Geometric cooperativity and the critical photon and atom numbers

The question

An atom rests at an antinode in the waist of a cavity formed by two unequal micromirrors. For a closed, radiatively broadened transition, the cooperativity C, the saturation photon number n₀ and the critical atom number N₀ are

C = 4g²/(κγ) = 24F/(πk²w₀²),  n₀ = γ²/(8g²),  N₀ = κγ/(2g²) = 2/C.  (1)

Here g is the atom–field coupling, κ and γ are the decay rates of cavity and atom, F is the finesse, w₀ the waist radius and k = 2π/λ = ω/c the wavenumber.

Take a model of the Yb line at the given wavelength λ = 556 nm: a closed two-level atom with an assumed γ/2π = 200 kHz. The cavity parameters are also assumed. The concave mirrors have radii of curvature R₁ = 300 μm and R₂ = 700 μm and stand L = 200 μm apart. Their power transmissions are T₁ = 200 ppm and T₂ = 20 ppm, and absorption and scattering remove a further Λ₀ = 30 ppm per round trip. A weak probe enters through mirror 1. All numerical results belong to this model.

How do C, n₀, N₀ and the coherent transmission Θ with one atom respond to each of the following changes, made singly?

(a) The dipole moment is doubled at fixed wavelength.
(b) The same mirrors are moved to four times the spacing.
(c) The same mirrors are moved to half the spacing.
(d) T₁ is raised until the round-trip loss has doubled.
(e) The values of T₁ and T₂ are exchanged.
(f) The atom is moved λ/8 along the axis.
(g) Pure dephasing doubles the decay rate of the atomic coherence.

After a change of spacing, the cavity is tuned back to resonance and the atom is placed at the antinode in the new waist.

At the symbols g, κ and γ

The interaction is ħg(a†σ + aσ†), where a annihilates a photon and σ lowers the atom. The rate γ describes the decay of the excited-state population, and κ that of the cavity energy. The atomic coherence decays at γ⊥ = γ/2 + γφ, where γφ is the rate of pure dephasing. Radiative broadening means γφ = 0.

In terms of the amplitude rates κ′ = κ/2 and γ′ = γ/2, the same quantities read C = g²/(κ′γ′), n₀ = γ′²/(2g²) and N₀ = 2κ′γ′/g². A cooperativity defined as g²/(2κ′γ′) is therefore C/2, and N₀ is its reciprocal.

At the premises

Atom, mode and probe are resonant, and the transition dipole, of magnitude d, matches the polarization of the mode. The rotating-wave and Markov approximations are made, with g, κ and γ far below the mode spacing πc/L. Each atom decays independently into the modes outside the cavity at its free-space rate. The mirrors are thin, and the field is a single Gaussian standing wave, treated to leading order in λ/L, in 1/(kw₀) and in the round-trip loss.

At the mode volume

Normalize the mode function to 1 at the antinode in the waist. At distance ρ from the axis, in a plane where the beam radius is w, its square is (w₀/w)² exp(−2ρ²/w²) times a standing-wave factor. The transverse integral of this envelope is A = πw₀²/2 in every plane, because the spreading of the beam compensates the fall of its axial intensity. The standing-wave factor averages to 1/2 along the axis. Hence

V = AL/2 = πw₀²L/4,  g² = d²ω/(2ε₀ħV),  (2)

where g is d/ħ times the single-photon field √(ħω/(2ε₀V)).

At the finesse

A round trip takes the time 2L/c and removes the fraction Λ = T₁ + T₂ + Λ₀ of the energy. The finesse is the mode spacing divided by κ, so

κ = Λc/(2L),  F = πc/(κL) = 2π/Λ.  (3)

Mirror i contributes κᵢ = Tᵢc/(2L) to κ. The finesse depends on the sum of the losses and is unaffected by how they are shared.

At the cancellation of d and L

A closed transition has a single decay channel, so the dipole that sets g also sets the whole spontaneous rate, γ = ω³d²/(3πε₀ħc³). Eliminating d from (2) gives

g² = 6cγ/(k²w₀²L).  (4)

The ratio g²/γ is free of d. Both g² and κ are proportional to 1/L, so g²/κ is free of L at fixed waist and finesse. Inserting (3) and (4) into 4g²/(κγ) gives C = 24F/(πk²w₀²).

With the resonant cross section σ₀ = 6π/k², this is C = (2F/π)(σ₀/A). The cooperativity is the ratio of the atomic cross section to the beam area, multiplied by a factor set by the mirror losses.

At “independent of length”

With given mirrors, the waist itself depends on L. Let it lie at distances z₁ and z₂ = L − z₁ from the mirrors, and let z_R = kw₀²/2 be the Rayleigh range. Matching the wavefronts to the mirrors requires z_R² = z₁(R₁ − z₁) = z₂(R₂ − z₂). The solution is

z₁ = L(R₂ − L)/(R₁ + R₂ − 2L),
z_R² = L(R₁ − L)(R₂ − L)(R₁ + R₂ − L)/(R₁ + R₂ − 2L)².  (5)

A confined mode requires z_R² > 0. Since C = 12F/(πkz_R), the spacing acts on C through z_R. The model has z₁ = 167 μm, z_R = 149 μm, w₀ = 5.14 μm and F = 2.51 × 10⁴, which give C = 57.0.

At n₀

Replace the mode by a prescribed classical amplitude √n. Write p for the excited population and ⟨σ⟩ = −iu. The Bloch equations are

du/dt = −γ⊥u + g√n(1 − 2p),  dp/dt = −γp + 2g√n u.

Their steady state is

p = (1/2)(n/n₀)/(1 + n/n₀),  n₀ = γγ⊥/(4g²).  (6)

Thus n₀ is the mean photon number of a prescribed field that brings p to 1/4, half its limiting value. As a mean it can lie below one. For γ⊥ = γ/2, equations (6) and (4) give

n₀ = γ²/(8g²) = γk²w₀²L/(48c) = γV/(2cσ₀).  (7)

Saturation fixes the energy density at the atom, so n₀ grows with V and contains no mirror loss.

At N₀

Let N atoms have the same coupling g, and let the probe carry the photon flux β², with β real. To first order in β the atoms remain in the ground state, and

d⟨a⟩/dt = −(κ/2)⟨a⟩ − iNg⟨σ⟩ + √κ₁ β,  d⟨σ⟩/dt = −γ⊥⟨σ⟩ − ig⟨a⟩.

In the steady state ⟨σ⟩ = −ig⟨a⟩/γ⊥, and therefore

⟨a⟩ = (2√κ₁ β/κ)/(1 + NC),  C = 2g²/(κγ⊥).  (8)

This C reduces to that of (1) for γφ = 0. The mean transmitted amplitude is √κ₂⟨a⟩, and the reflected one is taken as β − √κ₁⟨a⟩. The coherent power transmission Θ and the reflection amplitude r follow:

Θ = 4T₁T₂/[Λ²(1 + NC)²],  r = 1 − 2T₁/[Λ(1 + NC)].  (9)

The critical atom number is defined by N₀C = 2, where the factor 2 is a convention. At N = N₀, equations (8) and (9) give one third of the empty-cavity amplitude and one ninth of the empty-cavity value of Θ. If N₀ < 1, a single atom suppresses Θ by more than that.

In (9) each atom adds ΛC to the round-trip loss Λ. Under the conditions of (1), this added loss is ΛC = 48/(k²w₀²) = 4σ₀/A, which is 1.42 percent in the model. The factor 4 is the intensity at an antinode relative to that of one travelling wave. For one atom, Θ equals 4T₁T₂/(ΛC)² times (1 + 1/C)⁻². The estimates below omit this last factor, which is 0.966 in the reference cavity.

The response by reasoning

(a) Doubling d doubles g and multiplies γ by 4. The ratio g²/γ stays fixed, and with it C, N₀ and Θ. By (7), n₀ rises by a factor of 4: the stronger transition needs more photons to saturate, because γ² grows faster than g².

(b) The new spacing 4L equals R₁ + R₂ − L in this model. Expression (5) for z_R² is invariant under L → R₁ + R₂ − L, so the waist radius is the same as before. Then g halves and κ falls to 1/4, while C, N₀ and Θ are unchanged. The volume, and hence n₀, rises by a factor of 4.

(c) Halving L moves z₁/R₁ from 5/9 to 1/4. The product z₁(R₁ − z₁) peaks at z₁/R₁ = 1/2, and the new value lies farther from that peak, so the waist shrinks. C rises by the factor f = √[(5/9)(4/9)/((1/4)(3/4))] = 1.15, and N₀ falls by the same factor. The volume and n₀ are multiplied by 1/(2f) = 0.436, and Θ by about 1/f² = 0.759.

(d) Doubling Λ halves F, so C halves and N₀ doubles. Neither g nor n₀ changes. The change requires T₁ = 450 ppm, which is 9/4 of the original value, and the empty-cavity transmission falls to 9/16 of what it was. With the atom present, the loss is dominated by ΛC, which stays fixed. Θ should then rise by about 9/4.

(e) The exchange preserves Λ and the product T₁T₂, so C, n₀, N₀ and Θ are unchanged. The reflection does respond. By (9), the empty cavity has r < 0 when T₁ > Λ/2, and one atom then reverses the sign if C > 2T₁/Λ − 1. The reference cavity meets both conditions. After the exchange the first fails, and the reversal disappears.

(f) At distance Δz from the antinode, the coupling is g cos(kΔz). For Δz = λ/8, g² halves. By (6) and (8), C halves while n₀ and N₀ double. Θ should rise by about 4.

(g) Doubling γ⊥ requires γφ = γ/2. By (6) and (8), C again halves while n₀ and N₀ double, although g keeps its value. The coherent transmission should rise by the same factor as in (f).

The response by calculation

Each row is computed from the dipole moment and the mirror data through (2), (3), (5), (6), (8) and (9), with N = 1 and N₀ = 2/C.

Case | g/2π (MHz) | κ/2π (MHz) | C | n₀ | N₀ | Θ
reference | 9.22 | 29.8 | 57.0 | 5.88 × 10⁻⁵ | 0.0351 | 7.61 × 10⁻⁵
(a) | 18.4 | 29.8 | 57.0 | 2.35 × 10⁻⁴ | 0.0351 | 7.61 × 10⁻⁵
(b) | 4.61 | 7.46 | 57.0 | 2.35 × 10⁻⁴ | 0.0351 | 7.61 × 10⁻⁵
(c) | 14.0 | 59.6 | 65.4 | 2.56 × 10⁻⁵ | 0.0306 | 5.81 × 10⁻⁵
(d) | 9.22 | 59.6 | 28.5 | 5.88 × 10⁻⁵ | 0.0702 | 1.66 × 10⁻⁴
(e) | 9.22 | 29.8 | 57.0 | 5.88 × 10⁻⁵ | 0.0351 | 7.61 × 10⁻⁵
(f) | 6.52 | 29.8 | 28.5 | 1.18 × 10⁻⁴ | 0.0702 | 2.94 × 10⁻⁴
(g) | 9.22 | 29.8 | 28.5 | 1.18 × 10⁻⁴ | 0.0702 | 2.94 × 10⁻⁴

The factors for C, n₀ and N₀ are those predicted. The coherent transmission Θ is multiplied by 0.763 in (c), by 2.17 in (d) and by 3.87 in (f) and (g). The differences from the estimates 1/f², 9/4 and 4 come from the omitted factor (1 + 1/C)⁻².

In (d) the empty-cavity transmission falls from 0.256 to 0.144, so the same change of mirror lowers the transmission without the atom and raises it with the atom. In the reference cavity, inserting the atom takes r from −0.600 to 0.972. After the exchange (e), it takes r from 0.840 to 0.997, with no change of sign.

Why does raising T₁ move the two transmissions in opposite directions? The plot shows Θ from (9) against T₁ for the reference geometry, with T₂ = 20 ppm and Λ₀ = 30 ppm held fixed: it peaks where T₁ equals all other losses together, at 50 ppm for the empty cavity and at 1.43 percent once the atom adds its loss ΛC. The reference cavity and case (d) lie between the two peaks, where the empty-cavity curve already falls while the curve with one atom still rises, close to the estimate 4T₁T₂/(ΛC)².

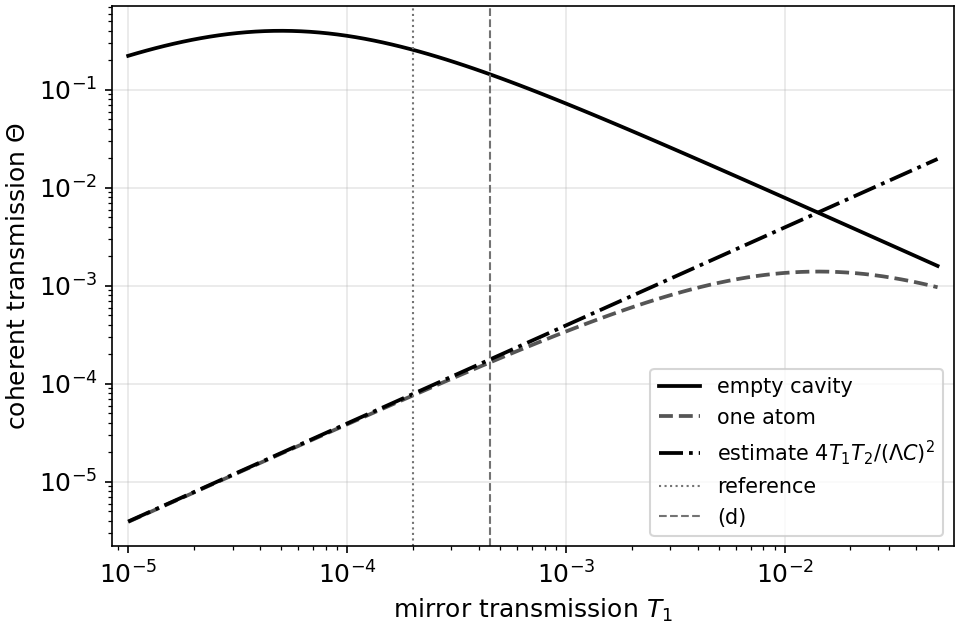

At the limit of the cancellation

Combining (3), (4) and (8) for arbitrary dephasing gives

C = [24F/(πk²w₀²)] γ/(γ + 2γφ).

The geometric value is thus the upper bound on C for a given waist and finesse, and it is reached at γφ = 0. For γφ > 0 the dipole moment returns through γ. If d is doubled in case (g) with γφ held fixed, the last factor rises from 1/2 to 4/5. The change that left C untouched in (a) now raises it from 28.5 to 45.6.